# Reading an error plot: three shortcuts for carbon 1s shifts

Each fluorine added to methane raises the carbon 1s binding energy. The black reference uses Hartree–Fock orbital energies, with the C–F length optimized for every molecule. Three shortcuts avoid some of that work: keep all C–F bonds at 1.34 Å, or repeat one equal step per fluorine, taken either from CH₃F or from the CF₄ average.

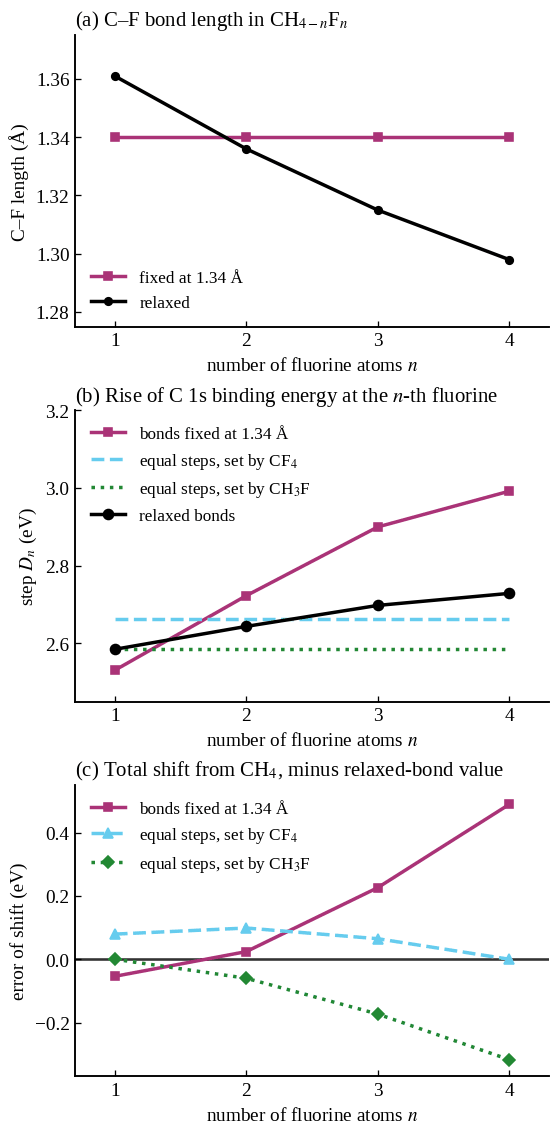

**1. Find the anchors.** In (c), green is exact at $n=1$ and light blue at $n=4$ because each was calibrated there. Judge them at the other points.

**2. Add up the gaps.** Each error in (c) is the running sum of the gaps between a shortcut and black in (b). Green never rises above black, so its deficit only grows. Light blue starts above black and ends below it, so its early excess is paid back.

**3. Trace the fixed-bond error to its source.** The magenta error at a given $n$ depends only on that molecule's bonds, since CH₄ has no C–F bond to get wrong. In (a), the CF₄ bonds are held 0.042 Å too long. Four of them make 0.17 Å of excess length, and (c) shows an error of about 0.49 eV:

$$\frac{0.49\ \text{eV}}{0.17\ \text{Å}}\approx 2.9\ \text{eV/Å}.$$

For CHF₃, the excess is $3\times0.025=0.075$ Å, which predicts about 0.22 eV. Compare that with the magenta square at $n=3$. The same rule explains the sign at $n=1$, where the fixed bond is too short.

**4. Choose by task.**

- **CH₂F₂ alone:** fix the bonds. The curves in (a) nearly meet there, although the magenta *step* in (b) is clearly off.
- **Only CH₃F computed:** use green, but stay near $n=1$.
- **The whole series:** use light blue. Read its largest error in (c) and compare it with the other two at $n=4$.

A finer bond-length search moves the reference by up to 0.05 eV, so don't rest a choice on the last hundredths.